Interaction picture and factorisation of the propagator

When a Hamiltonian is split as H(t) = H₀(t) + V(t), its propagator splits into a product U = U₀U_I. The factor U₀ is the propagator of H₀, and the factor U_I carries the effect of V. This page derives the equation for U_I, turns it into equations for amplitudes when H₀ is constant, and shows that these amplitudes give the same transition probabilities as the Schrödinger picture.

1. Premises and conventions

(P1) The state space has a finite dimension N. An atom enters through a chosen finite set of its states.

(P2) H₀(t) and V(t) are Hermitian and continuous in t. They need not commute with each other, or with themselves at different times, and V may have any size.

(P3) A normalised state obeys the Schrödinger equation

    iħ d|ψ(t)⟩/dt = H(t)|ψ(t)⟩,   H(t) = H₀(t) + V(t),   (1)

and the probability of finding it in a normalised state |χ⟩ is |⟨χ|ψ(t)⟩|².

States and operators without the subscript I belong to the Schrödinger picture. The two pictures are made to coincide at t = 0. A dagger marks the adjoint, 1 also stands for the identity operator, and [A, B] = AB − BA.

We use the existence and uniqueness theorem for linear differential equations: a finite linear system with continuous coefficients has one solution for each initial value. By (P1) and (P2) it applies to every evolution equation below.

2. The two propagators

Define U(t) and U₀(t) by

    iħ dU/dt = H U,   U(0) = 1,   (2)

    iħ dU₀/dt = H₀U₀,   U₀(0) = 1.   (3)

The vector U(t)|ψ(0)⟩ satisfies (1) and has the right initial value, so by uniqueness it is |ψ(t)⟩.

Since H₀ is Hermitian, the adjoint of (3) is

    iħ dU₀†/dt = −U₀†H₀.   (4)

The product rule then gives

    iħ d(U₀†U₀)/dt = −U₀†H₀U₀ + U₀†H₀U₀ = 0.

Thus U₀†U₀ keeps its initial value 1. In finite dimension a left inverse is also a right inverse, so U₀U₀† = 1 as well, and U₀ is unitary. The same steps with H in place of H₀ show that U is unitary.

3. Factorisation

Define U_I = U₀†U. As a product of unitary operators it is unitary, and U_I(0) = 1. Multiplying the definition from the left by U₀ gives

    U(t) = U₀(t) U_I(t).   (5)

To find the equation for U_I, differentiate its definition with (4) and (2), keeping the order of the factors:

    iħ dU_I/dt = −U₀†H₀U + U₀†(H₀ + V)U = U₀†VU.

The two terms containing H₀ have cancelled. Inserting (5) for U on the right yields

    iħ dU_I/dt = V_I U_I,   U_I(0) = 1,   (6)

where

    V_I(t) = U₀†(t) V(t) U₀(t).   (7)

V_I is Hermitian because V is.

Conversely, let U_I be the solution of (6) and form the product U₀U_I. From (3), (6) and U₀V_I = VU₀,

    iħ d(U₀U_I)/dt = H₀U₀U_I + U₀V_I U_I = (H₀ + V)U₀U_I.

The product obeys (2) and starts from 1, so by uniqueness it equals U. Solving (3) and then (6) is therefore equivalent to solving (2). No step has interchanged two operators or expanded in powers of V.

4. States and observables

Define the interaction-picture state, and the interaction-picture form of an observable A(t), by

    |ψ_I(t)⟩ = U₀†|ψ(t)⟩ = U_I|ψ(0)⟩,   A_I(t) = U₀†A U₀.   (8)

Applying (6) to |ψ(0)⟩ gives the equation of motion of the state:

    iħ d|ψ_I⟩/dt = V_I|ψ_I⟩.   (9)

For a differentiable A, equations (3) and (4) give

    iħ dA_I/dt = U₀†(AH₀ − H₀A)U₀ + iħ U₀†(dA/dt)U₀
               = [A_I, (H₀)_I] + iħ U₀†(dA/dt)U₀,

where the second line follows by inserting U₀U₀† = 1 between A and H₀. States thus move under V_I, and operators under H₀. Expectation values are the same in both pictures:

    ⟨ψ_I|A_I|ψ_I⟩ = ⟨ψ|U₀U₀†A U₀U₀†|ψ⟩ = ⟨ψ|A|ψ⟩.

5. Amplitude equations for constant H₀

Add a fourth premise.

(P4) H₀ does not depend on time.

By the spectral theorem H₀ has an orthonormal eigenbasis, H₀|n⟩ = E_n|n⟩ with n = 1, …, N; degenerate levels are allowed. Equation (3) is now solved by U₀ = exp(−iH₀t/ħ), so that

    U₀|n⟩ = exp(−iE_n t/ħ)|n⟩,   ⟨m|U₀† = exp(iE_m t/ħ)⟨m|.   (10)

Write V_mn(t) = ⟨m|V(t)|n⟩ and ω_mn = (E_m − E_n)/ħ. Taking the matrix element of (7) and using (10) on both sides of V,

    ⟨m|V_I|n⟩ = V_mn(t) exp(iω_mn t).   (11)

Define the amplitudes c_n(t) = ⟨n|ψ_I(t)⟩. Project (9) on ⟨m| and insert the completeness relation Σ_n |n⟩⟨n| = 1 between V_I and |ψ_I⟩. With (11) the result is

    iħ dc_m/dt = Σ_n V_mn(t) exp(iω_mn t) c_n(t).   (12)

The sum runs over all N states and includes n = m. These N equations are the components of (9), which is equivalent to (1), so they hold for any strength of V under (P1) to (P4).

6. Transition probabilities

The Schrödinger-picture amplitudes are b_m(t) = ⟨m|ψ(t)⟩. From |ψ⟩ = U₀|ψ_I⟩ and the diagonal form of U₀,

    b_m(t) = exp(−iE_m t/ħ) c_m(t).   (13)

E_m is real, so the exponential has modulus 1 and |b_m|² = |c_m|². For a system that starts in |n⟩ we have b_m = ⟨m|U|n⟩ and c_m = ⟨m|U_I|n⟩. The transition probability is therefore

    P(n→m; t) = |⟨m|U(t)|n⟩|² = |⟨m|U_I(t)|n⟩|².   (14)

The step behind (14) is that U₀ is diagonal in the basis in which the probabilities are taken. Without (P4), the definition of U_I still gives ⟨m|U_I|n⟩ = ⟨m|U₀†U|n⟩. Its squared modulus is then the probability of finding the system in the evolved state U₀(t)|m⟩, and this is the same physical state as |m⟩ when U₀ multiplies |m⟩ by a phase.

7. Illustration: 1s–2p coupling in hydrogen

The model. Take a nonrelativistic, spinless hydrogen atom with its centre of mass at rest. Its reduced mass is μ = m_e m_p/(m_e + m_p), where m_e and m_p are the electron and proton masses. Its length scale is a = a₀m_e/μ, with a₀ the Bohr radius. The Coulomb levels are E_n = −(μ/m_e)E_h/(2n²), with E_h the Hartree energy, so

    ω₂₁ = 3μE_h/(8m_e ħ).

As an assumption of the model, keep two states: |1⟩ is 1s, and |2⟩ is the 2p state with L_z = +ħ. In spherical coordinates, and with the phases fixed as written, their wave functions are

    ψ₁ = (πa³)^(−1/2) exp(−r/a),

    ψ₂ = (64πa⁵)^(−1/2) r exp(−r/(2a)) sin θ exp(iφ).

For t ≥ 0 the light is a classical, spatially uniform, circularly polarised electric field with Cartesian components F(cos ωt, sin ωt, 0). Here ω = 2πc₀/λ, where λ is the vacuum wavelength and c₀ the speed of light. The electron has charge −q with q > 0, and the coupling is taken in the electric-dipole form

    V(t) = qF(x cos ωt + y sin ωt) = qF r sin θ cos(φ − ωt).

Matrix elements. V₁₁ and V₂₂ vanish, because |ψ₁|² and |ψ₂|² do not depend on φ and the cosine integrates to zero. V₂₁ is the product of qF, the normalisation factor 1/(8πa⁴), and three integrals:

    ∫ r⁴ exp(−3r/(2a)) dr = 256a⁵/81   (r from 0 to ∞),

    ∫ sin³θ dθ = 4/3   (θ from 0 to π),

    ∫ exp(−iφ) cos(φ − ωt) dφ = π exp(−iωt)   (φ from 0 to 2π).

Hence

    V₂₁ = (ħΩ/2) exp(−iωt),   Ω = (256/243) qFa/ħ,   (15)

and V₁₂ is the complex conjugate of V₂₁.

Solution. With the detuning Δ = ω − ω₂₁, equations (12) become

    i dc₁/dt = (Ω/2) exp(iΔt) c₂,
    i dc₂/dt = (Ω/2) exp(−iΔt) c₁.   (16)

Differentiate the second equation and use both to eliminate c₁:

    d²c₂/dt² + iΔ dc₂/dt + (Ω²/4)c₂ = 0.

Its solutions are combinations of exp[i(−Δ ± W)t/2], where W = √(Δ² + Ω²). For an atom that starts in 1s, c₁(0) = 1 and c₂(0) = 0, and (16) gives dc₂/dt = −iΩ/2 at t = 0. These conditions fix c₂, and the second equation of (16) then supplies c₁:

    c₂ = −i(Ω/W) exp(−iΔt/2) sin(Wt/2),
    c₁ = exp(iΔt/2)[cos(Wt/2) − i(Δ/W) sin(Wt/2)].

By (14) the probability of the transition is

    P(1→2; t) = (Ω/W)² sin²(Wt/2).   (17)

A second split. The same H can be written as H₀′ + V′, with H₀′ diagonal and having the entries E₁ and E₁ + ħω. Then V′ has the off-diagonal elements of V, together with V′₁₁ = 0 and V′₂₂ = −ħΔ. The phase factors in (11) now cancel those in (15), and V′_I = ħK is constant, with K₁₁ = 0, K₂₂ = −Δ and K₁₂ = K₂₁ = Ω/2. Equation (6) is solved by exp(−iKt). Since |1⟩ and |2⟩ are also eigenstates of H₀′, equation (14) gives

    P(1→2; t) = |⟨2|exp(−iKt)|1⟩|².   (18)

Numbers. Take λ = 121.6 nm and an assumed field strength F = 5.0 × 10⁷ V/m. The two-state model then has

    resonance wavelength 2πc₀/ω₂₁ = 121.568 nm,
    ω₂₁ = 1.549 × 10¹⁶ rad/s,
    Δ = −4.02 × 10¹² rad/s,
    Ω = 4.24 × 10¹² rad/s,
    W = 5.84 × 10¹² rad/s.

The detuning is negative, so the light lies below resonance. By (17) the 2p probability first reaches its maximum, (Ω/W)² = 0.526, at t = π/W = 0.538 ps.

The transition probability (17) is plotted against time at the fixed coupling Ω = 4.24 × 10¹² rad/s, on resonance, at the detuning Δ = −4.02 × 10¹² rad/s of this example, and at twice that detuning. On resonance the atom passes completely into 2p at t = π/Ω = 0.741 ps. As |Δ| grows, W grows with it, so the oscillation becomes faster and its maximum (Ω/W)² falls.

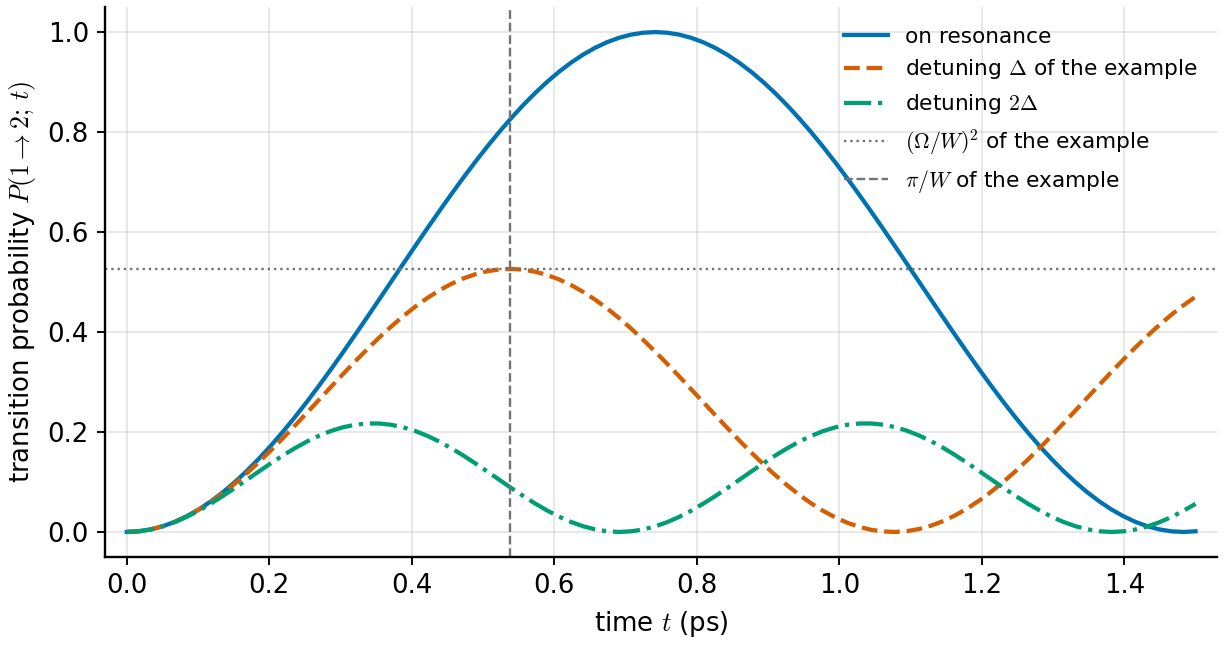

At t = 0.3 ps the interaction-picture amplitudes give |c₁|² = 0.6894 and |c₂|² = 0.3106, which add to 1. By (13), the relative phase of the Schrödinger amplitudes b₂ and b₁ differs from that of c₂ and c₁ by −ω₂₁t = −4648 rad, while their moduli are unchanged. The matrix exponential in (18), evaluated at the same time, gives the same transition probability, P(1→2) = 0.3106.